\section{Flattening by pre-existing high-k defects}

\subsection{Statement}

An HfO$_2$ gate film contains oxygen vacancies before any stress is applied. The film breaks down when one vertical column of $n$ cells is completely filled with defects. There are $N$ columns. Let $p_0$ be the mean number of as-deposited defects per cell, and let stress add $(t/\tau)^a$ defects per cell up to time $t$, so that
\begin{equation}
p(t)=p_0+\left(\frac{t}{\tau}\right)^{a}.
\label{eq:p}
\end{equation}
For $np\ll 1$ the fraction of films that have failed by time $t$ is
\begin{equation}
F(t)=1-\exp\left[-N\,p(t)^{n}\right],
\label{eq:F}
\end{equation}
the fraction that has failed before stress is
\begin{equation}
F(0)=1-\exp\left[-N\,p_0^{\,n}\right],
\label{eq:F0}
\end{equation}
and the local slope of the Weibull plot is
\begin{equation}
\beta(t)\equiv\frac{d\,\ln[-\ln(1-F)]}{d\,\ln t}
= n a\left(1-\frac{p_0}{p(t)}\right).
\label{eq:beta}
\end{equation}
With $p_0=0$ the Weibull plot is a straight line of slope $na$. With $p_0>0$ the slope lies below $na$ at every time, and it tends to zero as $t\to 0$. This reduction of the slope is the flattening.

\subsection{Premises and conventions}

\begin{enumerate}
\item \emph{Geometry.} The film has thickness $nd$ and area $Nd^2$. It is divided into cubic cells of edge $d$, which form $N$ vertical columns of $n$ cells each. Both $n$ and $N$ are positive integers.
\item \emph{As-deposited defects.} The defects present at $t=0$ are oxygen vacancies with mean number density $\rho_0$. Their number in a cell is Poisson distributed with mean $p_0=\rho_0 d^3$.
\item \emph{Generated defects.} Stress at constant voltage and temperature starts at $t=0$. The number of defects it has created in a cell by time $t$ is Poisson distributed with mean $(t/\tau)^a$, where $\tau>0$ and $a>0$ are constants. Defects are not removed.
\item \emph{Independence.} The as-deposited and generated numbers are independent of each other, and the numbers in different cells are independent.
\item \emph{Failure.} A cell is occupied if it holds at least one defect of either kind. The film fails at the first moment at which all $n$ cells of some column are occupied. Paths that step sideways from one column to another do not count. A film with a filled column at $t=0$ counts as failed at $t=0$.
\end{enumerate}

The symbol $F$ denotes the failed fraction of all films, including those that fail at $t=0$. The cumulative hazard is $H=-\ln(1-F)$. The Weibull plot shows $\ln H$ against $\ln t$.

\subsection{Proof of the failure distribution}

\paragraph{Step 1: occupation of a cell.}
The sum of two independent Poisson numbers is a Poisson number whose mean is the sum of the two means. The total number of defects in a cell therefore has the mean $p(t)$ of equation (\ref{eq:p}). The cell is empty with probability $e^{-p}$, so it is occupied with probability
\begin{equation}
q=1-e^{-p}.
\label{eq:q}
\end{equation}

\paragraph{Step 2: a column and the film.}
The $n$ cells of a column are independent, so the column is filled with probability $q^n$. The $N$ columns share no cells and are also independent. No column is filled with probability $(1-q^n)^N$. Because defects are not removed, a column once filled stays filled. A film has thus failed by time $t$ precisely when a filled column exists at time $t$. Hence the model gives, without approximation,
\begin{equation}
F_{\mathrm{m}}(t)=1-\left(1-q^n\right)^N,
\qquad
H_{\mathrm{m}}(t)=-N\ln\left(1-q^n\right).
\label{eq:exact}
\end{equation}
The subscript m marks quantities of the full model, as distinct from the dilute forms (\ref{eq:F}) to (\ref{eq:beta}).

\paragraph{Step 3: bounds on the occupation.}
From $e^{-p}\ge 1-p$ follows $q\le p$. Writing the occupation as a hyperbolic sine and using $\sinh x\ge x$ for $x\ge 0$ gives the lower bound:
\begin{equation}
q=2e^{-p/2}\sinh\frac{p}{2}\ \ge\ p\,e^{-p/2}.
\label{eq:qlow}
\end{equation}

\paragraph{Step 4: bounds on the logarithm.}
For $0\le y<1$,
\begin{equation}
-\ln(1-y)=\int_0^y\frac{ds}{1-s}.
\label{eq:logint}
\end{equation}
The integrand lies between $1$ and $1/(1-y)$, so
\begin{equation}
y\ \le\ -\ln(1-y)\ \le\ \frac{y}{1-y}.
\label{eq:logbound}
\end{equation}
Set $y=q^n$. The left-hand bound increases with $q$, and so does the right-hand one. For $p<1$, inserting the bounds of Step 3 yields
\begin{equation}
N p^n e^{-np/2}\ \le\ H_{\mathrm{m}}\ \le\ \frac{N p^n}{1-p^n}.
\label{eq:Hbound}
\end{equation}

\paragraph{Step 5: dilute limit.}
If $np\to 0$, then $e^{-np/2}\to 1$. Since $p\le np$ and $p^n\le p$ for $p<1$, also $p^n\to 0$. Both bounds in (\ref{eq:Hbound}) then approach $Np^n$, and the ratio $H_{\mathrm{m}}/(Np^n)$ tends to one. This holds for any $N$, so $Np^n$ itself need not be small. Replacing $H_{\mathrm{m}}$ by
\begin{equation}
H=N p^n
\label{eq:H}
\end{equation}
and using $F=1-e^{-H}$ gives equation (\ref{eq:F}). Because $a>0$, the generated mean vanishes at $t=0$, where $p=p_0$. This gives equation (\ref{eq:F0}).

\subsection{Proof of the local slope}

\paragraph{Step 6: differentiation.}
The logarithm of equation (\ref{eq:H}) is $\ln H=\ln N+n\ln p$. The first term does not depend on time, so
\begin{equation}
\beta=\frac{d\ln H}{d\ln t}=\frac{n}{p}\,t\frac{dp}{dt}.
\label{eq:chain}
\end{equation}
From equation (\ref{eq:p}),
\begin{equation}
t\frac{dp}{dt}=a\left(\frac{t}{\tau}\right)^a=a\,(p-p_0).
\label{eq:tdp}
\end{equation}
Insertion into (\ref{eq:chain}) gives $\beta=na(p-p_0)/p$, which is equation (\ref{eq:beta}).

\paragraph{Step 7: the slope of the full model.}
Closeness of two functions does not by itself imply closeness of their derivatives. The slope is therefore checked on equation (\ref{eq:exact}) directly. With $y=q^n$ and $dq/dp=e^{-p}$, differentiation for $t>0$ gives
\begin{equation}
\beta_{\mathrm{m}}=\frac{d\ln H_{\mathrm{m}}}{d\ln t}
=\beta\;\frac{p\,e^{-p}}{1-e^{-p}}\;
\frac{y}{(1-y)\,[-\ln(1-y)]}.
\label{eq:bexact}
\end{equation}
The first fraction is at least $e^{-p}$, because $1-e^{-p}\le p$. It equals $p/(e^p-1)$ and is at most one, because $e^p-1\ge p$. By (\ref{eq:logbound}) the second fraction lies between $1$ and $1/(1-y)$, and $y\le p^n$. Thus, for $p<1$,
\begin{equation}
e^{-p}\ \le\ \frac{\beta_{\mathrm{m}}}{\beta}\ \le\ \frac{1}{1-p^n}.
\label{eq:bbound}
\end{equation}
Both bounds tend to one as $p\to 0$, which justifies equation (\ref{eq:beta}) as the dilute slope. This completes the proof.

\subsection{Consequences}

\paragraph{Shape of the plot.}
Differentiating (\ref{eq:beta}) once more and using (\ref{eq:tdp}),
\begin{equation}
\frac{d\beta}{d\ln t}=n a^2\,\frac{p_0}{p}\left(1-\frac{p_0}{p}\right).
\label{eq:curv}
\end{equation}
For $p_0>0$ and $t>0$ the right-hand side is positive, so the plot is convex: its slope rises with time. At early times it leaves the horizontal level $\ln(Np_0^{\,n})$. The product $x(1-x)$ is largest at $x=1/2$, so the bend is strongest where $p=2p_0$. Equation (\ref{eq:p}) places this point at
\begin{equation}
t_{\mathrm{c}}=\tau\,p_0^{1/a},
\label{eq:tc}
\end{equation}
where $\beta=na/2$ and $H=2^n N p_0^{\,n}$. The time $t_{\mathrm{c}}$ does not depend on $N$ and hence not on the gate area.

\paragraph{Slope at a fixed failure fraction.}
Let $H_0=Np_0^{\,n}$ be the hazard at time zero. Solving (\ref{eq:H}) for $p$ gives $p=(H/N)^{1/n}$, and therefore $p_0/p=(H_0/H)^{1/n}$. For $F>F(0)$ the slope becomes
\begin{equation}
\beta=na\left[1-\left(\frac{H_0}{H}\right)^{1/n}\right],
\qquad H=-\ln(1-F).
\label{eq:bF}
\end{equation}
At fixed $F$ the hazard $H$ is fixed, while $H_0$ is proportional to $N$. For $p_0>0$ a larger gate therefore shows a smaller slope at the same failure fraction. At the same time $t$ the slope is independent of area, as (\ref{eq:beta}) shows.

\paragraph{Loss of lifetime.}
The time at which the fraction $F>F(0)$ has failed follows from (\ref{eq:p}) and (\ref{eq:H}):
\begin{equation}
t_F=\tau\left[\left(\frac{H}{N}\right)^{1/n}-p_0\right]^{1/a}.
\label{eq:tF}
\end{equation}
Let $t_F^{(0)}$ be the same quantile for a film with $p_0=0$ and the same $n$, $N$, $a$ and $\tau$. Division and use of (\ref{eq:bF}) give
\begin{equation}
\frac{t_F}{t_F^{(0)}}
=\left[1-\left(\frac{H_0}{H}\right)^{1/n}\right]^{1/a}
=\left(\frac{\beta}{na}\right)^{1/a}.
\label{eq:loss}
\end{equation}
The relative slope at a failure fraction thus fixes the relative lifetime at that fraction. As $F$ approaches $F(0)$ from above, both vanish.

The full model can be inverted in the same way. Equations (\ref{eq:exact}) and (\ref{eq:q}) give
\begin{equation}
t_{F,\mathrm{m}}=\tau\left\{-\ln\left[1-\left(1-(1-F)^{1/N}\right)^{1/n}\right]-p_0\right\}^{1/a}
\label{eq:tFm}
\end{equation}
for every $F$ above the time-zero fraction of the full model.

\paragraph{Films that pass a test at time zero.}
Suppose that films with a filled column at $t=0$ are removed before stress. Among the rest, the surviving fraction at time $t$ is $[1-F(t)]/[1-F(0)]$. The hazard of the screened population is therefore
\begin{equation}
H_{\mathrm{s}}=H-H_0=N\left(p^n-p_0^{\,n}\right).
\label{eq:Hs}
\end{equation}
This difference remains valid in the dilute limit even near $t=0$. The full-model rate is
\begin{equation}
\frac{dH_{\mathrm{m}}}{dt}=N n p^{n-1}\frac{dp}{dt}\;
\frac{e^{-p}(q/p)^{n-1}}{1-q^n},
\label{eq:rate}
\end{equation}
and by Step 3 its last fraction lies between $e^{-(n+1)p/2}$ and $1/(1-p^n)$. Both bounds tend to one as $np\to0$. They also hold after integration from $0$ to $t$, with $p$ taken at the upper end, where they are widest.

With $x=p_0/p$, the slope of the screened population is
\begin{equation}
\beta_{\mathrm{s}}=\frac{t}{H_{\mathrm{s}}}\frac{dH_{\mathrm{s}}}{dt}
=na\,\frac{1-x}{1-x^n}
=\frac{na}{1+x+\cdots+x^{n-1}}.
\label{eq:bs}
\end{equation}
The last form uses the finite geometric series. As $t\to0$, $x\to1$ and $\beta_{\mathrm{s}}\to a$. For $n\ge2$ and $p_0>0$ the slope remains below $na$ at every finite time. Screening removes the horizontal level of the plot, but the flattening persists: columns that were partly filled at deposition need fewer generated defects to close.

\subsection{Numerical illustration: a model HfO$_2$ film}

Consider a model HfO$_2$ film of thickness 4 nm under a square gate of edge 1000 nm. The cell edge is assumed to be $d=$ 1 nm. The as-deposited oxygen-vacancy density is assumed to be $\rho_0=$ 5 × 10¹⁸ cm$^{-3}$. For the generation law, an exponent $a=$ 0.4 and a time constant $\tau=$ 10⁹ s are assumed. The results below belong to this model film.

\paragraph{Cells and time-zero failures.}
The thickness gives $n=$ 4 cells per column, and the area gives $N=$ 1 × 10⁶ columns. The mean number of vacancies per cell is $p_0=\rho_0d^3=$ 0.00500. Equation (\ref{eq:F0}) then gives $H_0=$ 6.25 × 10⁻⁴ and a time-zero failure fraction $F(0)=$ 6.25 × 10⁻⁴. Without as-deposited defects the Weibull slope would be $na=$ 1.60 throughout the dilute range.

\paragraph{Slope and time at three failure fractions.}
For each $F$ the hazard is $H=-\ln(1-F)$ and the mean defect number is $p=(H/N)^{1/n}$. Equations (\ref{eq:beta}) and (\ref{eq:tF}) supply the slope and the time. The last column is the time (\ref{eq:tFm}) of the full model.

\begin{center}
\begin{tabular}{lllll}
\hline
$F$ & $p$ & $\beta$ & $t_F$ (s) & $t_{F,\mathrm{m}}$ (s)\\
\hline
0.001 & 0.00562 & 0.178 & 9.73 & 10.4\\
0.01 & 0.0100 & 0.801 & 1780 & 1820\\
0.5 & 0.0289 & 1.32 & 8.79 × 10⁴ & 9.18 × 10⁴\\
\hline
\end{tabular}
\end{center}

The slope decreases from the last row to the first, as the convex plot requires. At the time $t_F$ of the last row, the bounds (\ref{eq:bbound}) place the full-model slope between 1.29 and 1.32.

\paragraph{Lifetime and screening.}
The bend is strongest at $t_{\mathrm{c}}=$ 1770 s, by equation (\ref{eq:tc}). At $F=$ 0.01, equation (\ref{eq:loss}) gives $t_F/t_F^{(0)}=$ 0.177: the as-deposited vacancies reduce the time to this failure fraction by that factor. If the films that fail at time zero are removed, equation (\ref{eq:bs}) gives at the same time $t_F$ a slope $\beta_{\mathrm{s}}=$ 0.854, compared with $\beta=$ 0.801 for the unscreened population and $na=$ 1.60 for a film free of as-deposited defects.

How do as-deposited vacancies change the Weibull plot of the model film, and what does screening at time zero remove? The dilute hazards $H$ and $H_{\mathrm{s}}$ for $p_0=$ 0.00500 are plotted against time on logarithmic axes, together with $H$ for $p_0=0$, all with $n=$ 4, $N=$ 1 × 10⁶, $a=$ 0.4 and $\tau=$ 10⁹ s. The line for $p_0=0$ is straight, whereas $H$ bends up from a horizontal level around $t_{\mathrm{c}}$; screening removes this level, but $H_{\mathrm{s}}$ still rises less steeply than the straight line.

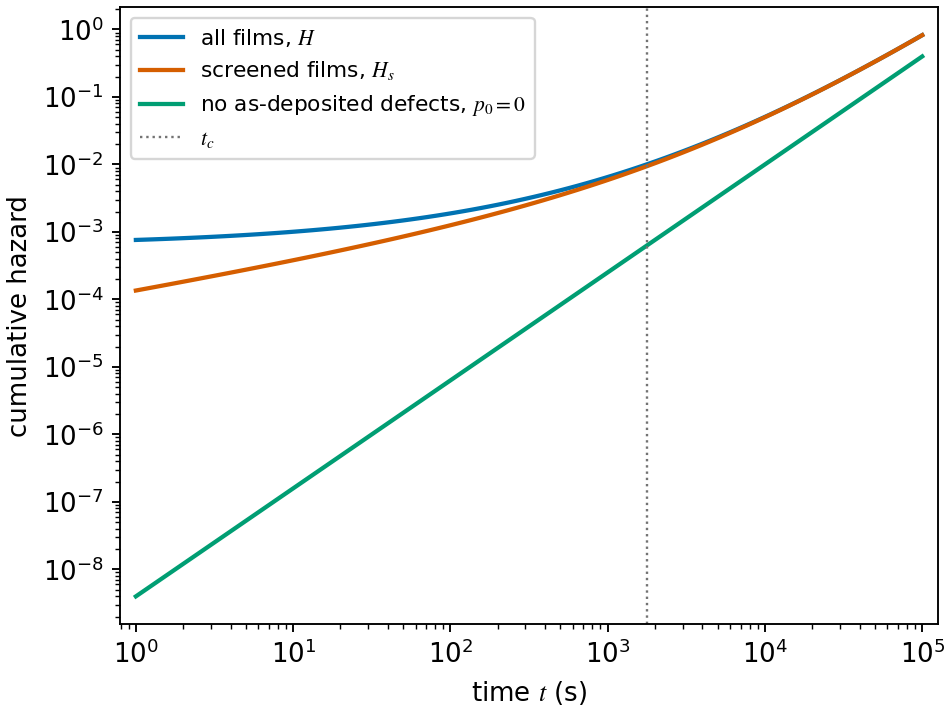

